\section*{Problem: self-arrest of a rising copper via bottom}

Copper is plated at fixed potential into an array of identical straight vias of initial depth $H = 80\,\mu\mathrm{m}$. The bath holds a suppressor at the bulk concentration $C = 0.005\,\mathrm{mol/m^3}$. It is weakly stirred, so that a stagnant boundary layer of thickness $\delta = 150\,\mu\mathrm{m}$ covers the wafer. Use the following model.

\begin{itemize}
\item The side walls and the top surface stay saturated with suppressor; they neither grow nor consume it. The bottom is flat and lies at the depth $h$ below the mouth. It starts bare, at $h = H$.
\item Suppressor moves by diffusion with the coefficient $D$. Its concentration is laterally uniform in each via and in the boundary layer, and the via mouths occupy the fraction $\phi$ of the wafer area.
\item The bottom carries $G\theta$ moles of suppressor per unit area, where $G$ is the saturation coverage and $0 \le \theta \le 1$. The adsorption flux is $Gkc(1-\theta)$, where $c$ is the concentration next to the bottom. There is no desorption.
\item The bottom rises at the speed $v = v_0(1-\theta)$ with constant $v_0$. Each adsorbed molecule is buried at the rate $v/\lambda$, where $\lambda$ is a constant length. The maximum burial rate per molecule is thus $b = v_0/\lambda$. Define $F = b/(kC)$ and take $0 < F < 1$.
\item The concentration profile is steady for the current values of $\theta$ and $h$. The coverage in turn relaxes to a stable steady value before $h$ changes.
\end{itemize}

The following parameters are assumed, and the numerical results belong to this model.

\begin{center}
\begin{tabular}{lll}
Diffusion coefficient & $D$ & $1.0 \times 10^{-10}\,\mathrm{m^2/s}$ \\
Saturation coverage & $G$ & $5.0 \times 10^{-7}\,\mathrm{mol/m^2}$ \\
Adsorption constant & $k$ & $40\,\mathrm{m^3/(mol\,s)}$ \\
Speed of the bare bottom & $v_0$ & $4\,\mathrm{nm/s}$ \\
Burial length & $\lambda$ & $50\,\mathrm{nm}$ \\
Open area fraction & $\phi$ & $0.2$
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Find $c$ and a closed rate equation for $\theta$ at a given depth.
\item[(b)] Derive the depth $h_*$ at which the active (growing) bottom passivates.
\item[(c)] Evaluate $h_*$, and the coverage and speed at the start and at arrest.
\item[(d)] Find the time from the start to the arrest.
\item[(e)] Find $h_*$ if stronger stirring thins the layer to $30\,\mu\mathrm{m}$. What change of $\delta$ alone, or of $C$ alone, lets the bottom reach the mouth? Above what concentration does it fail to start?
\end{enumerate}

\section*{Solution}

\subsection*{(a) Supply and coverage}

Let $J$ be the flux of suppressor into the bottom, per unit bottom area, and $c_m$ the concentration at the mouth. The walls consume nothing, so the flux is $J$ at every level in the via and $\phi J$ in the boundary layer. Fick's law gives
\begin{equation}
C - c_m = \frac{\phi J\delta}{D}, \qquad c_m - c = \frac{Jh}{D}.
\end{equation}
Adding the two drops and equating $J$ to the adsorption flux gives
\begin{equation}
J = \frac{D(C-c)}{h+d} = Gkc(1-\theta), \qquad d = \phi\delta .
\label{eq:flux}
\end{equation}
The length $d$ is the boundary-layer thickness referred to the cross-section of the via. Solving for $c$,
\begin{equation}
c = \frac{C}{1+\Lambda(1-\theta)}, \qquad \Lambda = \frac{h+d}{\ell}, \qquad \ell = \frac{D}{kG}.
\label{eq:conc}
\end{equation}
The product $kG$ has the unit m/s, so $\ell$ is a length and $\Lambda$ is a pure number.

The coverage grows by adsorption and falls by burial:
\begin{equation}
\frac{d\theta}{dt} = kc(1-\theta) - b\,\theta(1-\theta).
\label{eq:rate}
\end{equation}
Inserting Eq.~\eqref{eq:conc} and $kC = b/F$ yields
\begin{equation}
\frac{d\theta}{dt} = \frac{b\,\theta(1-\theta)^2}{1+\Lambda(1-\theta)}\,\bigl[g(\theta)-\Lambda\bigr],
\label{eq:closed}
\end{equation}
where
\begin{equation}
g(\theta) = \frac{1/F-\theta}{\theta(1-\theta)} = \frac{1}{F}\left[\frac{1}{\theta}+\frac{1-F}{1-\theta}\right].
\end{equation}

\subsection*{(b) Arrest depth}

By Eq.~\eqref{eq:rate}, the passive state $\theta = 1$ is steady at every depth. By Eq.~\eqref{eq:closed}, an active steady state, with $0<\theta<1$, requires $g(\theta) = \Lambda$. For $0<F<1$ the function $g$ is a sum of two convex terms and diverges at both ends of the interval. It therefore has a single minimum, at the zero of
\begin{equation}
g'(\theta) = \frac{1}{F}\left[-\frac{1}{\theta^2}+\frac{1-F}{(1-\theta)^2}\right].
\label{eq:slope}
\end{equation}
With $s = \sqrt{1-F}$ the condition reads $(1-\theta)/\theta = s$. The position and the value of the minimum are
\begin{equation}
\theta_* = \frac{1}{1+s}, \qquad
\Lambda_* = \frac{(1+s)+s(1+s)}{F} = \frac{(1+s)^2}{F}.
\label{eq:fold}
\end{equation}

For $\Lambda > \Lambda_*$ the equation $g = \Lambda$, that is $\Lambda\theta^2-(1+\Lambda)\theta+1/F = 0$, has two roots in the interval:
\begin{equation}
\theta_\pm = \frac{1+\Lambda \pm \sqrt{(1+\Lambda)^2-4\Lambda/F}}{2\Lambda}.
\label{eq:roots}
\end{equation}
The sign of $d\theta/dt$ is that of $g-\Lambda$: positive below $\theta_-$, negative between the roots and positive above $\theta_+$. Hence $\theta_-$ and the passive state are stable, and $\theta_+$ is unstable. A bare bottom settles at $\theta_-$.

As the bottom rises, $\Lambda$ decreases and the two roots approach each other. They merge at $\Lambda_*$. For $\Lambda < \Lambda_*$ we have $g > \Lambda$ throughout the interval, so the coverage runs to $\theta = 1$ and growth stops. Setting $h_* + d = \ell\Lambda_*$ gives the arrest depth
\begin{equation}
\boxed{\,h_* = \frac{D}{kG}\,\frac{\left(1+\sqrt{1-F}\right)^2}{F} - d\,}
\label{eq:arrest}
\end{equation}
This holds under the stated premises for $0<F<1$ and $0<h_*<H$. If the expression is negative, the bottom reaches the mouth while still active. If it exceeds $H$, there is no active steady state at the start.

\subsection*{(c) Numerical values}

The two rates are
\begin{equation}
b = \frac{4\,\mathrm{nm/s}}{50\,\mathrm{nm}} = 0.080\,\mathrm{s^{-1}}, \qquad
kC = 0.20\,\mathrm{s^{-1}},
\end{equation}
so that $F = 0.400$, $s = 0.775$ and $\Lambda_* = 7.87$. The two lengths are
\begin{equation}
\ell = \frac{1.0 \times 10^{-10}\,\mathrm{m^2/s}}{2.0 \times 10^{-5}\,\mathrm{m/s}} = 5\,\mu\mathrm{m}, \qquad
d = \phi\delta = 30\,\mu\mathrm{m}.
\end{equation}
Equation~\eqref{eq:arrest} gives
\begin{equation}
h_* = 39.36\,\mu\mathrm{m} - 30.00\,\mu\mathrm{m} = 9.36\,\mu\mathrm{m}.
\end{equation}
This lies between $0$ and $H$. The bottom rises by $70.6\,\mu\mathrm{m}$ and stops below the mouth.

At the start $\Lambda_0 = (H+d)/\ell = 22$, and Eq.~\eqref{eq:roots} gives the coverage $\theta_0 = \theta_- = 0.123$. The initial speed is $v_0(1-\theta_0) = 3.51\,\mathrm{nm/s}$. Just before arrest,
\begin{equation}
\theta_* = 0.564, \qquad v_* = \frac{v_0 s}{1+s} = 1.75\,\mathrm{nm/s}.
\end{equation}
The speed thus drops to zero from a finite value.

The coverage $\theta$ of an active steady state fixes its depth, $h = \ell g(\theta)-d$, which is plotted for $F = 0.400$, $\ell = 5\,\mu\mathrm{m}$ and $d = 30\,\mu\mathrm{m}$. The bottom starts where the stable left branch $\theta_-$ crosses $h = H$ and follows this branch to the minimum at $\theta_* = 0.564$, where it meets the unstable right branch $\theta_+$. At depths smaller than $h_* = 9.36\,\mu\mathrm{m}$ there is no active steady state, so the bottom passivates.

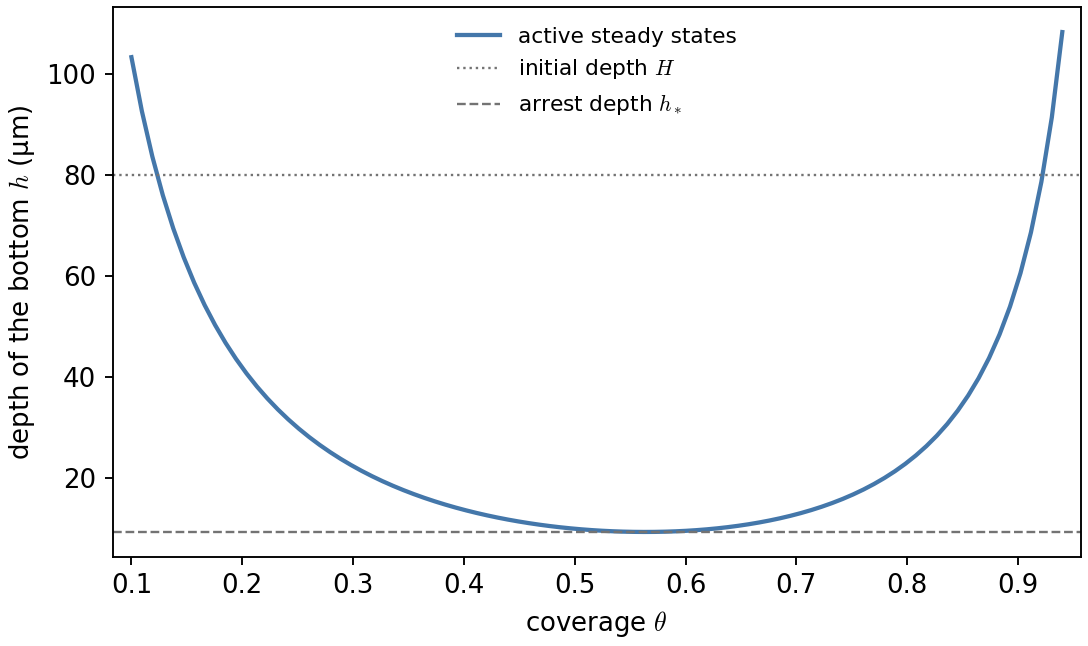

As a check, Eq.~\eqref{eq:rate} gives the concentration at this point as $c_* = b\theta_*/k = 0.00113\,\mathrm{mol/m^3}$. The diffusive supply of Eq.~\eqref{eq:flux} then equals the burial flux:
\begin{equation}
\frac{D(C-c_*)}{h_*+d} = Gb\,\theta_*(1-\theta_*) = 9.84 \times 10^{-9}\,\mathrm{mol/(m^2\,s)}.
\end{equation}

\subsection*{(d) Time to arrest}

On the stable active branch $h = \ell g(\theta)-d$ and $dh/dt = -v_0(1-\theta)$. Using $\theta$ as the variable of integration, with Eq.~\eqref{eq:slope},
\begin{equation}
t_* = \frac{\ell}{Fv_0}\int_{\theta_0}^{\theta_*}\left[\frac{1}{\theta^2(1-\theta)}-\frac{1-F}{(1-\theta)^3}\right]d\theta .
\end{equation}
The first term splits into $1/\theta^2+1/\theta+1/(1-\theta)$, so
\begin{equation}
t_* = \frac{\ell}{Fv_0}\bigl[\Phi(\theta_*)-\Phi(\theta_0)\bigr], \qquad
\Phi(\theta) = \ln\frac{\theta}{1-\theta}-\frac{1}{\theta}-\frac{1-F}{2(1-\theta)^2}.
\end{equation}
Here $\ell/(Fv_0) = 3125\,\mathrm{s}$, $\Phi(\theta_*) = -3.094$ and $\Phi(\theta_0) = -10.468$. Therefore
\begin{equation}
t_* = 2.30 \times 10^{4}\,\mathrm{s} = 6.40\,\mathrm{h}.
\end{equation}

\subsection*{(e) Stirring and concentration}

The sum $h_*+d = \ell\Lambda_*$ does not depend on $\delta$, so thinning the layer moves the arrest deeper into the via. For $\delta = 30\,\mu\mathrm{m}$,
\begin{equation}
h_* = 39.4\,\mu\mathrm{m} - 6.0\,\mu\mathrm{m} = 33.4\,\mu\mathrm{m}.
\end{equation}
At the given concentration the bottom reaches the mouth if $h_* \le 0$, that is, if
\begin{equation}
\delta \ge \frac{\ell\Lambda_*}{\phi} = 197\,\mu\mathrm{m}.
\end{equation}

To vary $C$ instead, use $F = 1-s^2$ to write Eq.~\eqref{eq:fold} as $\Lambda_* = (1+s)/(1-s)$. This exceeds 1 and increases with $s$, and hence with $C$. Inverting it gives $s = (\Lambda_*-1)/(\Lambda_*+1)$ and $F = 4\Lambda_*/(1+\Lambda_*)^2$. The concentration that places the arrest at a chosen depth is therefore
\begin{equation}
C = \frac{b}{k}\,\frac{(1+\Lambda_*)^2}{4\Lambda_*}, \qquad \Lambda_* = \frac{h_*+d}{\ell} > 1 .
\end{equation}
With the original boundary layer, $h_* = 0$ corresponds to $\Lambda_* = d/\ell = 6$ and $h_* = H$ to $\Lambda_* = 22$. The respective concentrations are
\begin{equation}
C_{\mathrm{fill}} = 0.00408\,\mathrm{mol/m^3}, \qquad
C_{\mathrm{start}} = 0.0120\,\mathrm{mol/m^3}.
\end{equation}
The premise $F<1$ requires $C > b/k = 0.00200\,\mathrm{mol/m^3}$. Within this range the bottom reaches the mouth for $C \le C_{\mathrm{fill}}$ and fails to start for $C > C_{\mathrm{start}}$. Between the two values, where the given bath lies, it rises and arrests at the depth of Eq.~\eqref{eq:arrest}.